Dear colleague,

The broadening of a boron marker in silicon gives you the product $gL^2$ of a migration frequency $g$ and the square of a migration length $L$, and the kurtosis lets you take that product apart. For a marker that starts as a sheet of zero thickness, and in the limit of brief flights defined below, the normalized profile after a time $t$ has the Fourier transform

$$F(k,t)=\exp\left[-gt\,\frac{k^2L^2}{1+k^2L^2}\right],\tag{1}$$

and its variance and kurtosis are

$$\kappa_2=2gtL^2,\qquad K=3+\frac{6}{gt}.\tag{2}$$

I will derive this twice, first from rate equations for the concentrations and then from the statistics of one atom's hops. After that I will set out what each route assumes and apply the result to your anneal at 750 °C.

## Model and conventions

I give boron two states. A substitutional atom, $\mathrm{B_s}$, does not move. A self-interstitial, $\mathrm I$, converts it into a mobile form through

$$\mathrm{B_s}+\mathrm I\rightleftharpoons\mathrm{B_m},$$

where $\mathrm{B_m}$ may stand for a boron–interstitial pair or for an interstitial boron atom. The forward rate per substitutional atom is $g$. The mobile form diffuses with coefficient $D_m$ and returns to a substitutional site at the rate $r$. I call one stay in the mobile state a flight, and the displacement along the depth axis during that stay a hop.

By mass action, $g$ is proportional to the self-interstitial concentration $C_I$, while the first-order reverse rate $r$ does not contain $C_I$. I take $D_m$ to be independent of $C_I$ as well. With the supersaturation $S=C_I/C_I^{\rm eq}$, the frequency and the length are

$$g=S\,g_{\rm eq},\qquad L=\sqrt{D_m/r},\tag{3}$$

so the supersaturation changes the first and leaves the second alone.

The **limit of brief flights** is $r\to\infty$ with $g$, $t$ and $L$ held fixed, so that $D_m=rL^2$ grows with $r$. It sends two ratios to zero: $1/(rt)$, the mean duration of a flight relative to the anneal, and $g/r$, the same duration relative to the mean wait between flights.

The depth $x$ is measured from the marker and runs over the whole line. At $t=0$ all the boron is substitutional and lies at $x=0$. Let $P(x,t)$ be the total boron concentration divided by the dose, and let angle brackets denote averages over it. Because $P$ is even in $x$, its transform and its cumulants $\kappa_2$ and $\kappa_4$ are related by

$$F(k,t)=\int_{-\infty}^{\infty}P\,e^{-ikx}\,dx,\qquad \ln F=-\frac{\kappa_2k^2}{2}+\frac{\kappa_4k^4}{24}-\dots\tag{4}$$

Here $\kappa_2=\langle x^2\rangle$ and $\kappa_4=\langle x^4\rangle-3\langle x^2\rangle^2$. The kurtosis is

$$K=\frac{\langle x^4\rangle}{\langle x^2\rangle^2}=3+\frac{\kappa_4}{\kappa_2^2}.$$

In this convention a Gaussian has $K=3$, and I call $K-3$ the excess. Throughout, $q=k^2L^2$.

## First route: the modes of the rate equations

Let $C_s$ and $C_m$ be the substitutional and mobile concentrations divided by the dose, so that $P=C_s+C_m$. With constant coefficients, Fick's law for the mobile form and the two conversion rates give

$$\frac{\partial C_s}{\partial t}=-gC_s+rC_m,\qquad \frac{\partial C_m}{\partial t}=D_m\frac{\partial^2C_m}{\partial x^2}+gC_s-rC_m.$$

A Fourier transform, marked by a hat, replaces $D_m\,\partial^2/\partial x^2$ by $-D_mk^2=-rq$. Each wave number then obeys its own pair of ordinary differential equations,

$$\frac{d}{dt}\begin{pmatrix}\hat C_s\\ \hat C_m\end{pmatrix}=\begin{pmatrix}-g&r\\ g&-r(1+q)\end{pmatrix}\begin{pmatrix}\hat C_s\\ \hat C_m\end{pmatrix},\tag{5}$$

with $\hat C_s=1$ and $\hat C_m=0$ at the start. A solution proportional to $e^{-\lambda t}$ requires

$$\lambda^2-[g+r(1+q)]\,\lambda+grq=0.\tag{6}$$

The discriminant can be written as $[g-r(1+q)]^2+4gr$, which is positive, so there are two distinct real decay rates:

$$\lambda_\pm=\tfrac12\left\{g+r(1+q)\pm\sqrt{[g-r(1+q)]^2+4gr}\right\}.$$

Their product is $\lambda_+\lambda_-=grq$.

The transform of the total profile, $F=\hat C_s+\hat C_m$, is a combination of the two exponentials. Adding the rows of (5) gives $dF/dt=-rq\,\hat C_m$, so $F$ starts at 1 with zero slope. These two conditions fix the weights:

$$F=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.\tag{7}$$

Now take the limit of brief flights. The formula for the roots gives $\lambda_+/r\to1+q$, and their product then gives

$$\lambda_-=\frac{grq}{\lambda_+}\to\frac{gq}{1+q}.$$

Since $\lambda_-/\lambda_+\to0$, the weight of the fast exponential in (7) tends to zero and that of the slow one to unity. What remains is $F=\exp[-gtq/(1+q)]$, which is (1).

To obtain the moments, expand the logarithm for $q<1$:

$$\ln F=-gt\,(k^2L^2-k^4L^4+\dots).$$

Comparison with (4) yields

$$\kappa_2=2gtL^2,\qquad \kappa_4=24\,gtL^4.\tag{8}$$

The excess is $24gtL^4/(2gtL^2)^2=6/(gt)$, which completes (2). If you define a diffusivity by $\kappa_2=2Dt$, you find $D=gL^2$. The fourth cumulant contains the different combination $gL^4$, so the two equations (8) can be solved for the two unknowns:

$$g=\frac{6\kappa_2^2}{t\,\kappa_4},\qquad L^2=\frac{\kappa_4}{12\,\kappa_2}.\tag{9}$$

### Corrections at finite $r$

Equation (7) also tells you how the limit is approached. Put $w=g+r$ and $p=g/w$; by (5) at $q=0$, $p$ is the mobile fraction at long times. At $q=0$ the fast rate equals $w$, so every contribution of the fast exponential to a cumulant carries the factor $e^{-wt}$. Taking $wt\gg1$ and dropping those contributions leaves

$$\ln F=-\lambda_-t-\ln(1-y),\qquad y=\frac{\lambda_-}{\lambda_+}=\frac{\lambda_-^2}{grq}.$$

Insert $\lambda_-=aq-bq^2+\dots$ into (6). The terms in $q$ give $wa=gr$, and those in $q^2$ give $wb=a(r-a)$. Hence

$$a=wp(1-p),\qquad b=wp(1-p)^3,$$

$$y=p(1-p)\,q-2p(1-p)^3q^2+\dots$$

Using $-\ln(1-y)=y+y^2/2+\dots$ and $pw=g$, and collecting powers of $q$, we get

$$\kappa_2=2gtL^2(1-p)\left(1-\frac1{wt}\right),\tag{10}$$

$$\kappa_4=24gtL^4(1-p)^2\left(1-p-\frac{4-5p}{2wt}\right).\tag{11}$$

Both reduce to (8) in the limit of brief flights. If you apply (9) to a profile with finite $r$, the apparent values you obtain are, to first order in $g/r$ and $1/(rt)$,

$$\frac{g_{\rm app}}{g}=1+\frac gr,\qquad \frac{L_{\rm app}}{L}=1-\frac gr-\frac1{2rt}.\tag{12}$$

The terms in $1/(rt)$ cancel in the apparent frequency at this order.

## Second route: the hops of one atom

Here I start afresh and follow a single atom. Its final position is a sum of hops, so I need the distribution of one hop, the distribution of their number, and a rule for combining the two. The normalized profile of many independent atoms is the probability density of that position.

### One hop

A flight that ends at the constant rate $r$ has a duration $\tau$ with probability density $re^{-r\tau}$, so that $\langle\tau\rangle=1/r$ and $\langle\tau^2\rangle=2/r^2$. During the flight the atom performs Brownian motion. At given $\tau$ its hop $\xi$ is therefore Gaussian, with second moment $2D_m\tau$ and fourth moment $3(2D_m\tau)^2$. Averaging over the duration gives

$$\langle\xi^2\rangle=2D_m\langle\tau\rangle=2L^2,\qquad \langle\xi^4\rangle=12D_m^2\langle\tau^2\rangle=24L^4.\tag{13}$$

The same average gives the whole density of a hop. With the integral $\int_0^\infty\tau^{-1/2}e^{-A\tau-B/\tau}d\tau=\sqrt{\pi/A}\,e^{-2\sqrt{AB}}$, valid for $A>0$ and $B\ge0$,

$$f(\xi)=\int_0^\infty re^{-r\tau}\,\frac{e^{-\xi^2/(4D_m\tau)}}{\sqrt{4\pi D_m\tau}}\,d\tau=\frac{e^{-|\xi|/L}}{2L}.\tag{14}$$

Thus $L$ is the mean absolute hop along the depth axis, and the root-mean-square hop is $\sqrt2\,L$. The density (14) depends on $r$ and $D_m$ through $L$, so it is unchanged as the flights become brief.

### The number of hops

In the limit of brief flights a hop takes no time, and the atom is available for the next one throughout the anneal. The probability $W_n$ of having made $n$ hops then obeys

$$\frac{dW_n}{dt}=g\,(W_{n-1}-W_n),$$

with $W_{-1}=0$ and with $W_0=1$ at the start. Substitution verifies that the solution is the Poisson distribution

$$W_n=e^{-N}\frac{N^n}{n!},\qquad N=\int_0^tg\,dt'.\tag{15}$$

For constant $g$ the mean number of hops is $N=gt$. Shifting the summation index by one and by two gives $\langle n\rangle=N$ and $\langle n(n-1)\rangle=N^2$.

### The sum of the hops

After $n$ hops the atom is at $x=\xi_1+\dots+\xi_n$. The hops are independent and symmetric, so any product containing an odd power of one of them averages to zero. In $x^2$ the surviving terms are the $n$ squares. In $x^4$ they are the $n$ fourth powers and, for each of the $n(n-1)/2$ pairs, six terms $\xi_i^2\xi_j^2$. At fixed $n$, therefore,

$$\langle x^2\rangle_n=n\langle\xi^2\rangle,\qquad \langle x^4\rangle_n=n\langle\xi^4\rangle+3n(n-1)\langle\xi^2\rangle^2.\tag{16}$$

Averaging over the Poisson distribution and inserting (13),

$$\langle x^2\rangle=2NL^2,\qquad \langle x^4\rangle=24NL^4+12N^2L^4.$$

The kurtosis is

$$K=\frac{24N+12N^2}{4N^2}=3+\frac6N.$$

With $N=gt$ this is (2), reached without a Fourier transform. The length cancels because it sets the scale of every hop alike, and the excess is left to count the hops.

The transform follows from the same ingredients. For one hop, (14) gives

$$\hat f(k)=\frac1L\int_0^\infty e^{-\xi/L}\cos k\xi\,d\xi=\frac1{1+k^2L^2}.$$

The transform for a sum of $n$ independent hops is $\hat f^{\,n}$. Weighting it by (15) produces an exponential series,

$$F=e^{-N}\sum_{n=0}^\infty\frac{(N\hat f)^n}{n!}=e^{-N(1-\hat f)}=\exp\left[-N\frac{k^2L^2}{1+k^2L^2}\right],$$

which is (1) again. Its limit at large $k$ is $e^{-N}$, the term $n=0$. This is the fraction of the atoms that have not moved and still form the original sheet.

## What each route assumes

**Both routes** treat the boron atoms as independent, with rates that do not depend on the boron concentration. They take $g$, $r$ and $D_m$ to be uniform in depth, which by (3) requires a supersaturation that is uniform over the region the atoms explore. They include no drift, no traps, no clusters and no boundary, and they start with every atom substitutional. Mass action is needed to relate $g$ to $S$; the derivations of (1) and (2) do not use that relation.

**The first route** assumes a single mobile species that obeys Fick's law and returns to the lattice by first-order kinetics. It needs coefficients that are constant in time, because it solves (5) by exponentials. It does not need brief flights until after (7), and for that reason it supplies the corrections (10) to (12).

Those corrections show that a large $rt$ does not suffice for (2). If $g=r$, then $p=1/2$, and at long times (10) and (11) give $\kappa_2\to gtL^2$ and $K-3\to3/(gt)$, each half of its value in (2). The conditions to check are therefore $rt\gg1$ and $g/r\ll1$ together. There is no condition on $gt$, which may be small or large.

**The second route** assumes instantaneous hops when it counts them, so it supplies no correction in $g/r$ or $1/(rt)$. It takes the hops to be symmetric, identically distributed, and independent of one another and of their number. It does not need a constant $g$. If your supersaturation decays during the anneal while $L$ stays fixed, (1) and (2) hold with $gt$ replaced by the integral $N$ of (15), and (9) returns the time average of $g$.

The second route also shows where the coefficient 6 comes from, because (16) uses neither the exponential form of a hop nor the Poisson law. Let $\beta=\langle\xi^4\rangle/\langle\xi^2\rangle^2$ be the kurtosis of one hop, and let $\phi$ be the variance of $n$ divided by its mean $N$. Then $\langle n(n-1)\rangle=N^2+(\phi-1)N$, and averaging (16) gives

$$K-3=\frac{(\beta-3)+3\phi}{N}.\tag{17}$$

In our model $\beta=6$ and $\phi=1$. Half of the excess comes from the shape of a hop, and half from the spread in the number of hops.

Two consequences of (17) bear on your interpretation. First, flights of one fixed duration would make Gaussian hops, with $\beta=3$ and an excess of $3/N$, and (9) would return twice the true frequency. The value of $g$ that you extract thus rests on the exponential distribution of flight times.

Second, suppose you average over lateral regions whose frequencies differ, with mean $g$ and relative variance $v$, each atom staying within its own region. The law of total variance gives $n$ the variance $N+vN^2$, so that $\phi=1+vN$ and

$$K-3=\frac6{gt}+3v.$$

A plot of the sheet's excess against $1/t$ then has slope $6/g$ and intercept $3v$, and a uniform supersaturation corresponds to a line through the origin.

## Your anneal

Your marker has a finite initial width. The model is linear and uniform in depth, so the final profile is the initial one convolved with the profile of a sheet. Transforms multiply under convolution, so cumulants add. You should therefore put into (9) the increments $\Delta\kappa_2$ and $\Delta\kappa_4$ between the annealed and the unannealed profile, taking moments about each profile's mean. An instrumental broadening that is the same convolution in both measurements cancels from these increments.

For an initially Gaussian marker of standard deviation $\sigma_0$, the initial fourth cumulant is zero, and the kurtosis of the whole annealed marker is

$$K_{\rm marker}=3+\frac{24gtL^4}{(\sigma_0^2+2gtL^2)^2}.\tag{18}$$

Setting the time derivative to zero shows that its excess peaks at $2gtL^2=\sigma_0^2$, when the variance has doubled, and that the peak value is $3L^2/\sigma_0^2$.

Take your conditions of 750 °C and $S$ = 100, with $\sigma_0$ = 5 nm. For this temperature I assume the round model parameters $g_{\rm eq}$ = 10⁻⁵ s⁻¹, $L$ = 10 nm and $r$ = 1000 s⁻¹. The numbers that follow belong to this model and are not measured properties of boron in silicon. Equation (3) gives $g$ = 0.00100 s⁻¹, and the diffusivity $gL^2$ is 1.00 × 10⁻¹⁵ cm²/s. Equations (2), (15) and (18) then give:

| $t$ (s) | $gt$ | Unmoved fraction | $\Delta\kappa_2$ (nm²) | $K$ of a sheet | $K_{\rm marker}$ |
|---|---|---|---|---|---|
| 600 | 0.600 | 0.549 | 120 | 13 | 9.85 |
| 1800 | 1.80 | 0.165 | 360 | 6.33 | 5.91 |
| 6000 | 6 | 0.00248 | 1200 | 4 | 3.96 |

For the anneal of 1800 s, (12) puts the relative errors due to finite $r$ at 1.0 × 10⁻⁶ in $g$ and 1.3 × 10⁻⁶ in $L$, in magnitude. Now compare a second model with four times the frequency and half the length. It has the same diffusivity and the same variance at every time, but a quarter of the fourth cumulant. After this anneal its marker has a kurtosis of 3.73, against 5.91 in the table, so the kurtosis distinguishes two models that the width cannot.

The first model, with $g$ = 0.00100 s⁻¹ and $L$ = 10 nm, has four times the excess of the second at every anneal time, as the plot shows for a sheet, from (2), and for your marker with $\sigma_0$ = 5 nm, from (18). In both models the marker's excess peaks at 125 s, when the variance has doubled. It then approaches the sheet's $1/t$ line from below as the broadening outgrows the initial width.

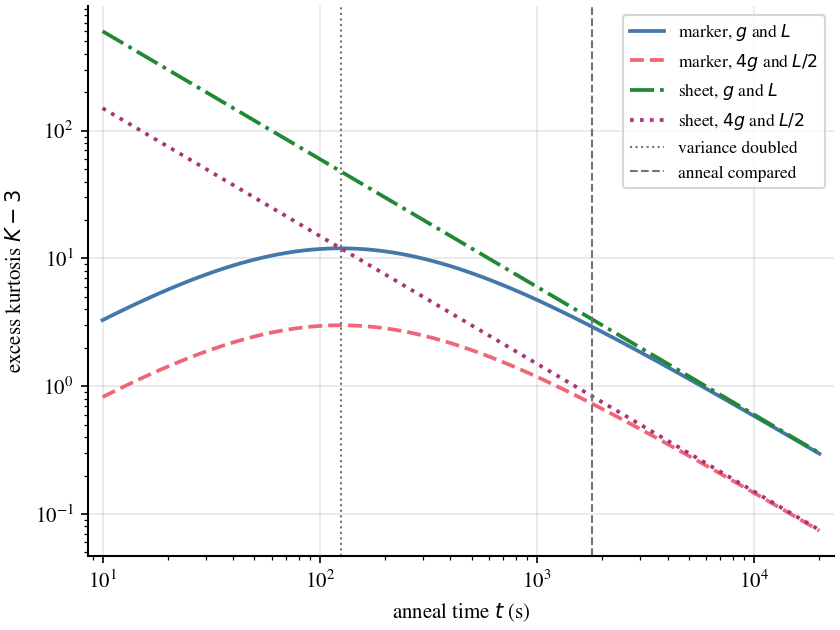

To run the analysis backwards, suppose as made-up readings that after 1800 s you find a variance of 385 nm² and a kurtosis of 5.9. Subtracting $\sigma_0^2$ gives $\Delta\kappa_2$ = 360 nm². Multiplying the excess by the square of the full variance gives $\Delta\kappa_4$ = 4.30 × 10⁵ nm⁴. Equation (9) returns $g$ = 0.0010 s⁻¹ and $L$ = 10 nm. Errors in the two increments propagate, to first order, as

$$\frac{\delta g}{g}=2\frac{\delta(\Delta\kappa_2)}{\Delta\kappa_2}-\frac{\delta(\Delta\kappa_4)}{\Delta\kappa_4},\qquad \frac{\delta L}{L}=\frac12\left[\frac{\delta(\Delta\kappa_4)}{\Delta\kappa_4}-\frac{\delta(\Delta\kappa_2)}{\Delta\kappa_2}\right].$$

Finally, (3) and (8) give you a test of the mechanism. When you vary the supersaturation or the anneal time at fixed temperature, both increments must grow in proportion to $St$, while their ratio $\Delta\kappa_4/\Delta\kappa_2$ must stay at $12L^2$.